# Avalanche breakdown of a one-sided abrupt junction

I derive the peak field, the depletion width and the voltage at which a reverse-biased p⁺–n junction with uniform doping breaks down by impact ionisation. The route has three parts: a condition on the ionisation coefficients, the field profile, and the combination of the two.

## Premises and conventions

- **Geometry.** All quantities depend on $x$ alone. The metallurgical junction lies at $x=0$, with the p side at $x<0$ and the n side at $x>0$.
- **Space charge.** The charge density is $+qN$ for $0<x<W$, $-qN_a$ for $-W_p<x<0$, and zero elsewhere. Here $q>0$ is the elementary charge, and $N$ and $N_a$ are uniform densities of ionised donors and acceptors. I leave the charge of the mobile carriers out of Poisson's equation. The permittivity $\varepsilon$ is the same on both sides.
- **Field and voltage.** $F(x)\ge 0$ is the magnitude of the field, and $V=\int F\,dx$ is the total potential drop across the depletion region. The applied reverse voltage is $V_R=V-V_{bi}$, with $V_{bi}$ the built-in potential. The neutral regions are free of field.
- **Carriers.** The state is steady. Inside the depletion region, pairs arise by impact ionisation alone and do not recombine. A nonzero current of electrons, holes or both enters at the edges.
- **Ionisation coefficients.** $\alpha_n$ is the mean number of pairs that one electron creates per unit length of its drift, and $\alpha_p$ is the same for a hole. Both depend on the field at the same point, and their ratio $k=\alpha_p/\alpha_n>0$ does not depend on the field.
- **Power law.** $\alpha_n=A_nF^m$ with constants $A_n>0$ and $m>1$.
- **Layer thickness.** The n layer is thicker than the depletion width $W$ at breakdown.

I call breakdown the condition at which the steady current diverges for a fixed injected current.

## Current balance in the depletion region

Under reverse bias the field points from the n side to the p side, towards negative $x$. Electrons therefore drift towards positive $x$ and holes towards negative $x$. Both carry electric current towards negative $x$. I denote the magnitudes of these current densities by $J_n$ and $J_p$.

In a slice $dx$ the electrons create $\alpha_n(J_n/q)\,dx$ pairs per unit area and time, and the holes create $\alpha_p(J_p/q)\,dx$. Each pair adds one electron to the stream going right and one hole to the stream going left. The electron current thus grows with $x$, while the hole current grows in the opposite direction:

$$\frac{dJ_n}{dx}=\alpha_nJ_n+\alpha_pJ_p,\qquad \frac{dJ_p}{dx}=-(\alpha_nJ_n+\alpha_pJ_p).\tag{1}$$

The sum of the two equations is zero, so $J=J_n+J_p$ is independent of $x$. I replace $J_p$ by $J-J_n$ in the first equation and use $\alpha_p=k\alpha_n$:

$$\frac{dJ_n}{dx}=\alpha_n\left[(1-k)J_n+kJ\right].$$

The factor $\alpha_n$ disappears if I measure position by

$$s(x)=\int_{-W_p}^{x}\alpha_n\,dx',\qquad S=s(W).$$

Since $ds=\alpha_n\,dx$,

$$\frac{dJ_n}{ds}=(1-k)J_n+kJ.\tag{2}$$

This is a linear equation with constant coefficients. Let $J_{n0}$ be the electron current that enters from the p side, at $s=0$. For $k\ne1$ the solution with this initial value is

$$J_n(s)=\left(J_{n0}+\frac{kJ}{1-k}\right)e^{(1-k)s}-\frac{kJ}{1-k}.\tag{3}$$

The second boundary condition belongs to the holes. Let $J_{p0}$ be the hole current that enters from the n side, at $s=S$. There $J_n(S)=J-J_{p0}$. I insert (3) and collect the terms with $J$:

$$J\left[1+\frac{k}{1-k}-\frac{k}{1-k}e^{(1-k)S}\right]=J_{p0}+J_{n0}e^{(1-k)S}.$$

The first two terms in the bracket add up to $1/(1-k)$. Hence

$$J=\frac{J_{p0}+J_{n0}e^{(1-k)S}}{D(S)},\qquad D(S)=\frac{1-k\,e^{(1-k)S}}{1-k}.\tag{4}$$

## The breakdown condition and the effective coefficient

The numerator in (4) is positive and finite for finite $S$. The current diverges where $D$ vanishes. At $S=0$ I have $D=1$, and

$$\frac{dD}{dS}=-k\,e^{(1-k)S}<0.$$

So $D$ falls monotonically from 1, and it can have one zero at most. Setting $k\,e^{(1-k)S}=1$ gives this zero:

$$S_B=\frac{\ln(1/k)}{1-k}.\tag{5}$$

It is positive for $k<1$ and for $k>1$, because numerator and denominator change sign together.

The case $k=1$ needs its own line. Equation (2) becomes $dJ_n/ds=J$, so $J_n(S)=J_{n0}+JS$. With $J_n(S)=J-J_{p0}$ this gives

$$J=\frac{J_{n0}+J_{p0}}{1-S},\tag{6}$$

which diverges at $S=1$. This is also the limit of (5) for $k\to1$.

I can now give the condition the same form for every $k$. I divide $S=\int\alpha_n\,dx$ by its breakdown value $S_B$ and define

$$\alpha=\frac{\alpha_n}{S_B}=\frac{\alpha_n-\alpha_p}{\ln(\alpha_n/\alpha_p)},\tag{7}$$

with $\alpha=\alpha_n$ when the coefficients are equal. Breakdown then occurs when the ionisation integral

$$I=\int_{-W_p}^{W}\alpha\,dx\tag{8}$$

reaches 1.

The effective coefficient lies between the two original ones. By the mean value theorem, $\ln\alpha_n-\ln\alpha_p=(\alpha_n-\alpha_p)/\xi$ for some $\xi$ between $\alpha_p$ and $\alpha_n$, and comparison with (7) shows $\alpha=\xi$.

Because $k$ is constant, $S_B$ is constant too, and $\alpha$ inherits the power law:

$$\alpha=AF^m,\qquad A=\frac{A_n}{S_B}.\tag{9}$$

In the breakdown condition the two carrier types enter through the single constant $A$.

## Field profile

Let $E_x$ be the component of the field along $x$. On the n side Poisson's equation reads $dE_x/dx=qN/\varepsilon$, with $E_x(W)=0$. On the p side it reads $dE_x/dx=-qN_a/\varepsilon$, with $E_x(-W_p)=0$. Integration gives negative $E_x$ on both sides, and the magnitude is

$$F(x)=\begin{cases}\dfrac{qN}{\varepsilon}(W-x), & 0\le x\le W,\\ \dfrac{qN_a}{\varepsilon}(W_p+x), & -W_p\le x\le 0.\end{cases}\tag{10}$$

There is no sheet charge at the junction, so the two expressions agree at $x=0$. This fixes the peak field

$$F_m=\frac{qNW}{\varepsilon}=\frac{qN_aW_p}{\varepsilon}.\tag{11}$$

The profile is a triangle with two slopes. On each side the field runs once through all values between 0 and $F_m$, so I can use $F$ itself as the integration variable. The length that belongs to an interval $dF$ is $\varepsilon\,dF/(qN)$ on the n side and $\varepsilon\,dF/(qN_a)$ on the p side. For any integrable function $g(F)$,

$$\int_{-W_p}^{W}g(F)\,dx=\frac{\varepsilon}{q}\left(\frac1N+\frac1{N_a}\right)\int_0^{F_m}g(F)\,dF.\tag{12}$$

The two doping densities enter through the combination

$$\frac1{N_*}=\frac1N+\frac1{N_a}.$$

The one-sided junction is the limit $N/N_a\to0$. In this limit $N_*\to N$, and $W_p/W=N/N_a\to0$ by (11). I take the limit now and return to finite $N_a$ after the main result.

## Critical field

I set $g=AF^m$ in (12) and obtain the ionisation integral

$$I=\frac{\varepsilon A}{qN}\int_0^{F_m}F^m\,dF=\frac{\varepsilon A\,F_m^{m+1}}{(m+1)\,qN}.\tag{13}$$

It increases strictly with $F_m$, from zero without bound. There is therefore one peak field at which $I=1$. I call it the critical field $F_c$:

$$\boxed{F_c=\left[\frac{(m+1)\,qN}{\varepsilon A}\right]^{1/(m+1)}}\tag{14}$$

The critical field thus depends on the doping. A higher $N$ makes the triangle steeper and shortens the high-field region, so a larger peak field is needed to bring the integral to 1.

## Depletion width and breakdown voltage

Equation (11) at $F_m=F_c$ gives the depletion width at breakdown:

$$W_B=\frac{\varepsilon F_c}{qN}.\tag{15}$$

Together with $I=1$ in (13), this yields a compact relation:

$$\alpha(F_c)\,W_B=m+1.\tag{16}$$

A uniform field $F_c$ would reach $I=1$ over the length $1/\alpha(F_c)=W_B/(m+1)$. The triangular field needs the larger width $W_B$, because $\alpha$ drops away from the junction.

For the voltage I set $g=F$ in (12), again in the one-sided limit:

$$V=\frac{\varepsilon}{qN}\int_0^{F_m}F\,dF=\frac{\varepsilon F_m^2}{2qN}.\tag{17}$$

At the critical field this becomes

$$\boxed{V_B=\frac{\varepsilon F_c^2}{2qN}=\frac{F_cW_B}{2}}\tag{18}$$

To see the whole dependence on doping, I insert (14). The factor $qN/\varepsilon$ appears with the power $2/(m+1)$ from $F_c^2$ and with the power $-1$ from the prefactor. The sum is $-(m-1)/(m+1)$, so

$$V_B=\frac12\left(\frac{m+1}{A}\right)^{2/(m+1)}\left(\frac{\varepsilon}{qN}\right)^{(m-1)/(m+1)}.\tag{19}$$

## Scaling with doping

At fixed $\varepsilon$, $A$ and $m$, equations (14), (15) and (19) give

$$F_c\propto N^{1/(m+1)},\qquad W_B\propto N^{-m/(m+1)},\qquad V_B\propto N^{-(m-1)/(m+1)}.\tag{20}$$

For $m=7$, the exponent of Fulop's power law, these become

$$F_c\propto N^{1/8},\qquad W_B\propto N^{-7/8},\qquad V_B\propto N^{-3/4}.\tag{21}$$

A tenfold increase in doping then multiplies the critical field by 1.33 and divides the breakdown voltage by 5.62.

The strength of ionisation enters (19) as $A^{-2/(m+1)}$. For $m=7$ this is $A^{-1/4}$, so doubling $A$ multiplies $V_B$ by 0.841.

## Three consequences

**Approach to breakdown.** At fixed doping, (17) gives $F_m\propto V^{1/2}$, and (13) gives $I\propto F_m^{m+1}$. Since $I=1$ at $V=V_B$,

$$I=\left(\frac{V}{V_B}\right)^{(m+1)/2}.\tag{22}$$

If the two coefficients are equal, then $S=I$, and (6) gives the multiplication factor

$$M=\frac{J}{J_{n0}+J_{p0}}=\frac{1}{1-(V/V_B)^{(m+1)/2}}.\tag{23}$$

For $m=7$ the exponent is 4.

**Where the ionisation integral accumulates.** With $F=F_c(1-x/W_B)$ and (16), the part of the integral between the junction and the position $x$ is

$$\int_0^x\alpha\,dx'=1-\left(1-\frac{x}{W_B}\right)^{m+1}.$$

Half of the integral is reached at

$$x_{1/2}=W_B\left(1-2^{-1/(m+1)}\right).\tag{24}$$

**Finite acceptor density.** Equation (12) shows that a finite $N_a$ replaces $N$ by $N_*$ in (13) and (17). The same replacement therefore holds in (14) and in (19). With $N/N_*=1+N/N_a$, the breakdown voltage changes by the factor

$$\frac{V_B(N_a)}{V_B(N_a\to\infty)}=\left(1+\frac{N}{N_a}\right)^{(m-1)/(m+1)}.\tag{25}$$

It exceeds 1: the p side contributes to the voltage as well as to the ionisation integral, and with $m>1$ the net effect is a rise.

## Illustration: a vertical GaN p–n diode

I take a vertical diode of wurtzite GaN on a bulk GaN substrate, at 300 K, with the junction normal along the $c$ axis. The n-type drift layer is 20 µm thick and has $N=$ 10¹⁶ cm⁻³. The p side has $N_a=$ 10¹⁹ cm⁻³. These are the given conditions.

The field lies along $c$, so I use the static dielectric constant parallel to $c$, 10.4 (compiled value, Ioffe Institute), and set $\varepsilon$ to this number times the vacuum permittivity.

For the effective ionisation coefficient I assume a model law, written with a reference point so that the units stay simple:

$$\alpha=\alpha_0\left(\frac{F}{F_0}\right)^m,\qquad A=\frac{\alpha_0}{F_0^m}.$$

The assumed parameters are $m=$ 7, $\alpha_0=$ 10⁴ cm⁻¹ and $F_0=$ 3.5 × 10⁶ V/cm. The results below are those of this model diode. With this $A$, equation (14) reads

$$F_c=F_0\left[\frac{(m+1)\,qN}{\varepsilon\alpha_0F_0}\right]^{1/(m+1)}.$$

The bracket is dimensionless and equals 0.398. The one-sided results follow from (14), (15), (18) and (24):

| Quantity | Value |
|---|---|
| Critical field $F_c$ | 3.12 × 10⁶ V/cm |
| Depletion width $W_B$ | 17.9 µm |
| Breakdown voltage $V_B$ | 2800 V |
| Half of the ionisation integral within $x_{1/2}$ | 1.49 µm |

The depletion width is smaller than the thickness of the drift layer, so the premise of a sufficiently thick layer is met. Half of the ionisation integral accumulates in less than a tenth of the depletion width.

Where in the drift layer does the ionisation integral build up? The plot shows the field, the effective coefficient and the integral from the junction to $x$ for the model diode at breakdown, with $N=$ 10¹⁶ cm⁻³, $m=$ 7 and the values of $\alpha_0$ and $F_0$ given above. The field falls linearly to zero at $W_B$, but $\alpha$ drops much faster, so the integral rises steeply next to the junction and hardly changes in the outer half of the depletion region.

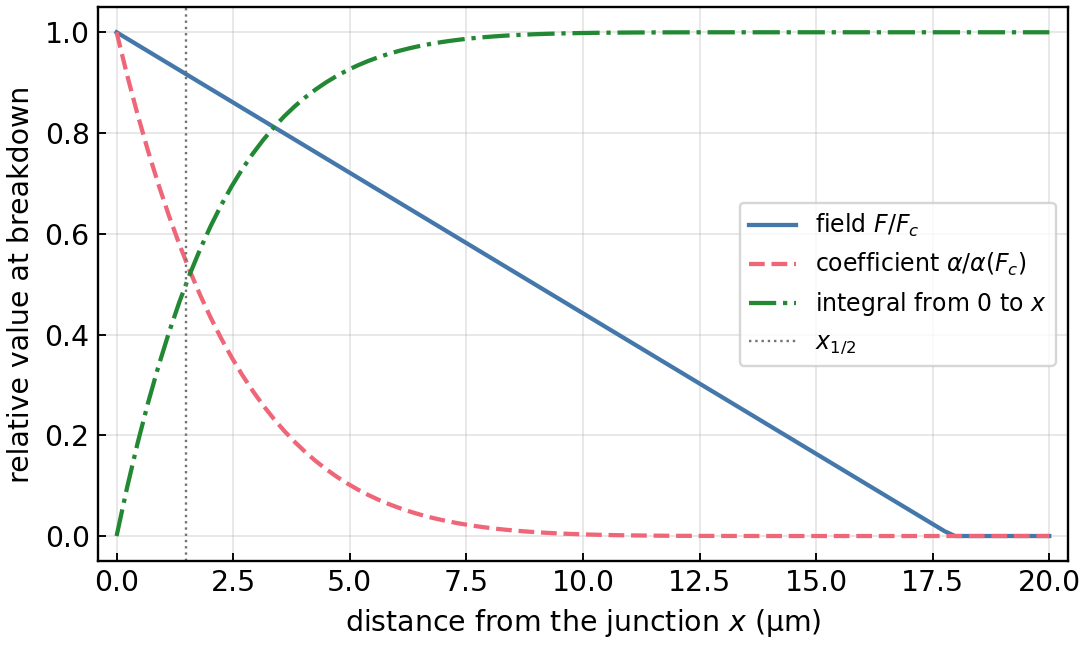

For other dopings with the same model parameters, I write the voltage as $V_B=C\,(N/\mathrm{cm^{-3}})^{-3/4}$, with $C=$ 2.80 × 10¹⁵ V. This form holds for $N\ll N_a$, as long as the depletion width at breakdown stays below the layer thickness.

Two premises can be checked with numbers. First, the finite acceptor density raises $V_B$ by the fraction 7.5 × 10⁻⁴, according to (25). Second, $V_B$ is the total potential drop, and the applied reverse voltage at breakdown is $V_B-V_{bi}$. I take the Fermi level to lie within the gap in both neutral regions, higher above the valence band edge on the n side than on the p side. The difference of these two heights is $qV_{bi}$, so $0<qV_{bi}<E_g$. With the band gap $E_g=$ 3.44 eV (compiled value, Wing 2021), the applied voltage is lower than $V_B$ by less than 3.44 V. The ratio of this bound to $V_B$ is 0.00123.

Finally, I assume equal coefficients for electrons and holes and set $V/V_B=$ 0.9. Equation (23) then gives a multiplication factor of 2.91. At $V=V_B$ the ionisation integral is 1, and the model diode breaks down at a total potential drop of 2800 V.